\section*{How does the hopping diffusivity respond?}

\textbf{Lecturer.} A copper adatom of mass 63 amu sits on a model of Cu(001). The surface is a frozen, separable square corrugation with assumed period $a=0.25$ nm and assumed barrier $E_b=0.5$ eV along each axis:
\begin{equation}
V(x,y)=\frac{E_b}{2}\left[2-\cos\frac{2\pi x}{a}-\cos\frac{2\pi y}{a}\right].
\end{equation}
The temperature is $T=300$ K. Predict the sign and size of the change in the diffusivity $D$ when, one at a time,
\begin{enumerate}
\item the adatom is replaced by one of mass 65 amu;
\item the period grows to 0.255 nm at fixed barrier;
\item the barrier rises to 0.55 eV;
\item the temperature rises to 330 K.
\end{enumerate}

\textbf{Student.} Before I predict anything, I want to see where $D$ comes from.

\textbf{Lecturer.} We take classical motion, a thermal distribution in the well, and a harmonic well bottom. We also assume that each outward crossing of a cell edge ends in the neighbouring cell, where the adatom loses all memory of its direction. Those are the premises of harmonic transition-state theory with single jumps.

At the minimum, the curvature along $x$ is $\kappa=2\pi^2E_b/a^2$. The attempt frequency is therefore
\begin{equation}
\nu=\frac{1}{2\pi}\sqrt{\frac{\kappa}{m}}=\sqrt{\frac{E_b}{2ma^2}} .
\end{equation}
Now count crossings of the line $x=a/2$. The potential is separable, so the $y$ distribution is the same on that line as in the well, and it cancels. What remains is the mean outward velocity, $\int_0^\infty v f(v)\,dv=\sqrt{k_BT/(2\pi m)}$ with $f$ the Maxwell distribution, times the probability density at the edge:
\begin{equation}
k=\sqrt{\frac{k_BT}{2\pi m}}\;
\frac{e^{-E_b/k_BT}}{\int_{-\infty}^{\infty}e^{-\kappa x^2/2k_BT}\,dx}
=\nu\,e^{-E_b/k_BT}.
\end{equation}

\textbf{Student.} Is that the total jump rate?

\textbf{Lecturer.} It is the rate into one of four directions. In time $t$ the adatom makes $4kt$ jumps on average. Each adds $a^2$ to the mean square displacement, and the cross terms between independent jumps average to zero. With the convention $\langle r^2\rangle=4Dt$ in two dimensions, $D=ka^2$:
\begin{equation}
D=a\sqrt{\frac{E_b}{2m}}\;e^{-E_b/k_BT}.
\label{eq:D}
\end{equation}
For the starting values, $\nu=2.48$ per picosecond and $D=616$ nm$^2$/s.

\subsection*{Change 1: a heavier adatom}

\textbf{Student.} At a given temperature, the heavier atom has the same mean kinetic energy. Why should it cross the barrier less often?

\textbf{Lecturer.} Reason in two parts. The chance of being found near the edge depends on $V/k_BT$, which contains no mass. The speed at which the atom passes the edge does contain it: equal kinetic energy means a speed proportional to $m^{-1/2}$. So $D$ falls, and for a small change its relative fall is half the relative rise in mass.

Now the calculation. In Eq.~\eqref{eq:D} everything but the mass cancels:
\begin{equation}
\frac{D'}{D}=\sqrt{\frac{m}{m'}}=0.9845.
\end{equation}
The diffusivity drops by 1.55\%.

\subsection*{Change 2: a longer period}

\textbf{Student.} Here I predict a decrease. The well gets wider and softer, so $\nu$ falls, and the Boltzmann factor stays put.

\textbf{Lecturer.} Both statements about the rate are right. What does each jump accomplish?

\textbf{Student.} It carries the atom farther. But which effect wins?

\textbf{Lecturer.} Stretch every length by a factor $s$ and keep the energies. The speeds are unchanged, so each passage takes $s$ times as long and the jump rate scales as $1/s$. The squared jump length scales as $s^2$. The product scales as $s$, so $D$ rises.

By calculation,
\begin{equation}
\frac{\nu'}{\nu}=\frac{a}{a'}=0.9804,\qquad
\frac{D'}{D}=\frac{a'}{a}=1.020.
\end{equation}
The adatom jumps less often and still spreads faster, by 2\%.

\subsection*{Change 3: a higher barrier}

\textbf{Student.} Then let me apply the same care. At fixed period, a higher barrier makes the well stiffer, so $\nu$ rises. Could that rescue $D$?

\textbf{Lecturer.} Compare the two sensitivities. The prefactor responds to the relative change of $E_b$, while the exponent responds to the change measured in units of $k_BT$:
\begin{equation}
\frac{\partial\ln D}{\partial E_b}=\frac{1}{2E_b}-\frac{1}{k_BT}.
\end{equation}
This is negative whenever $E_b>k_BT/2$. Here $E_b/k_BT=19.3$, so the exponential wins and $D$ falls.

For the finite step,
\begin{equation}
\frac{D'}{D}=\sqrt{\frac{E_b'}{E_b}}\;e^{-(E_b'-E_b)/k_BT}
=1.05\times 0.145=0.152.
\end{equation}
The first factor is your stiffening effect. It raises the attempt frequency, but the second factor more than cancels the gain.

\subsection*{Change 4: a higher temperature}

\textbf{Student.} Warming favours crossing, so $D$ rises. But the atom also moves faster. Shouldn't the prefactor gain a factor $\sqrt{T}$?

\textbf{Lecturer.} The speed does gain that factor. So does the width of the region the atom occupies in its harmonic well, because $\int e^{-\kappa x^2/2k_BT}dx=\sqrt{2\pi k_BT/\kappa}$. A faster atom on a proportionally longer path returns just as often, so $\nu$ is unchanged. The rise comes from the Boltzmann factor, and for a small change the relative rise in $D$ is $E_b/k_BT$ times the relative rise in $T$.

The step in question needs the full ratio:
\begin{equation}
\frac{D'}{D}=\exp\left[\frac{E_b}{k_B}\left(\frac{1}{T}-\frac{1}{T'}\right)\right]=5.80.
\end{equation}

\subsection*{Can heating undo the higher barrier?}

\textbf{Student.} Suppose the barrier has risen as in change 3, and I want the old diffusivity back. I would heat in proportion to the barrier, to 330.0 K. Then $E_b/k_BT$ is restored. Am I done?

\textbf{Lecturer.} You have restored the exponential. What about the stiffer well?

\textbf{Student.} Its attempt frequency is still higher, so I have overshot.

\textbf{Lecturer.} By the factor $\sqrt{E_b'/E_b}=1.05$. The required temperature is therefore lower than yours. Setting the new diffusivity equal to the old one and taking logarithms gives
\begin{equation}
\frac{E_b'}{k_BT_r}=\frac{E_b}{k_BT}+\frac12\ln\frac{E_b'}{E_b},
\end{equation}
and hence
\begin{equation}
T_r=\frac{E_b'/k_B}{E_b/(k_BT)+\frac12\ln(E_b'/E_b)}=329.2\ \text{K}.
\end{equation}
At this temperature the adatom in the higher corrugation again has $D=616$ nm$^2$/s.

Temperature runs along the horizontal axis of the plot, which shows $D$ on a logarithmic scale for the barriers 0.5 eV and 0.55 eV, with the mass held at 63 amu and the period at 0.25 nm. At 300 K the higher barrier gives the smaller diffusivity. Follow its curve upward with heating, and it meets the horizontal line of the old diffusivity at $T_r$.

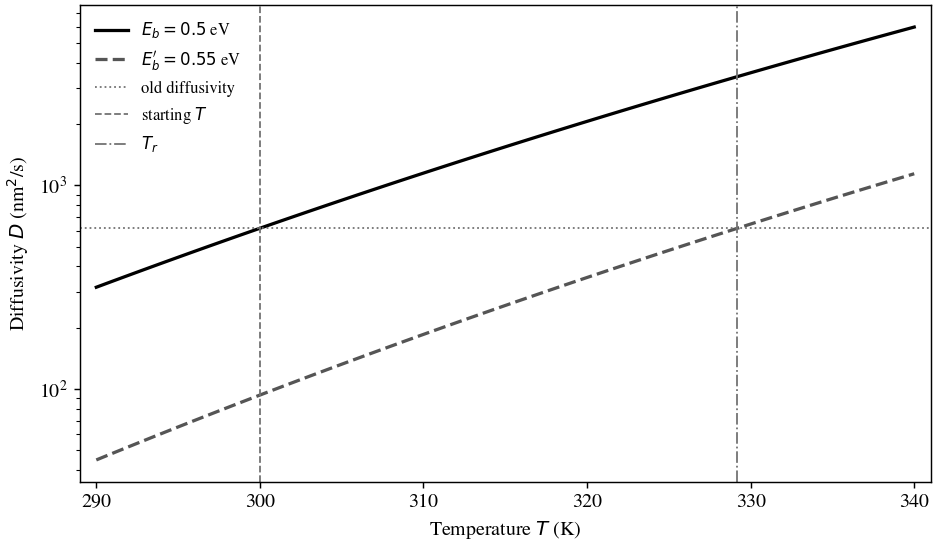

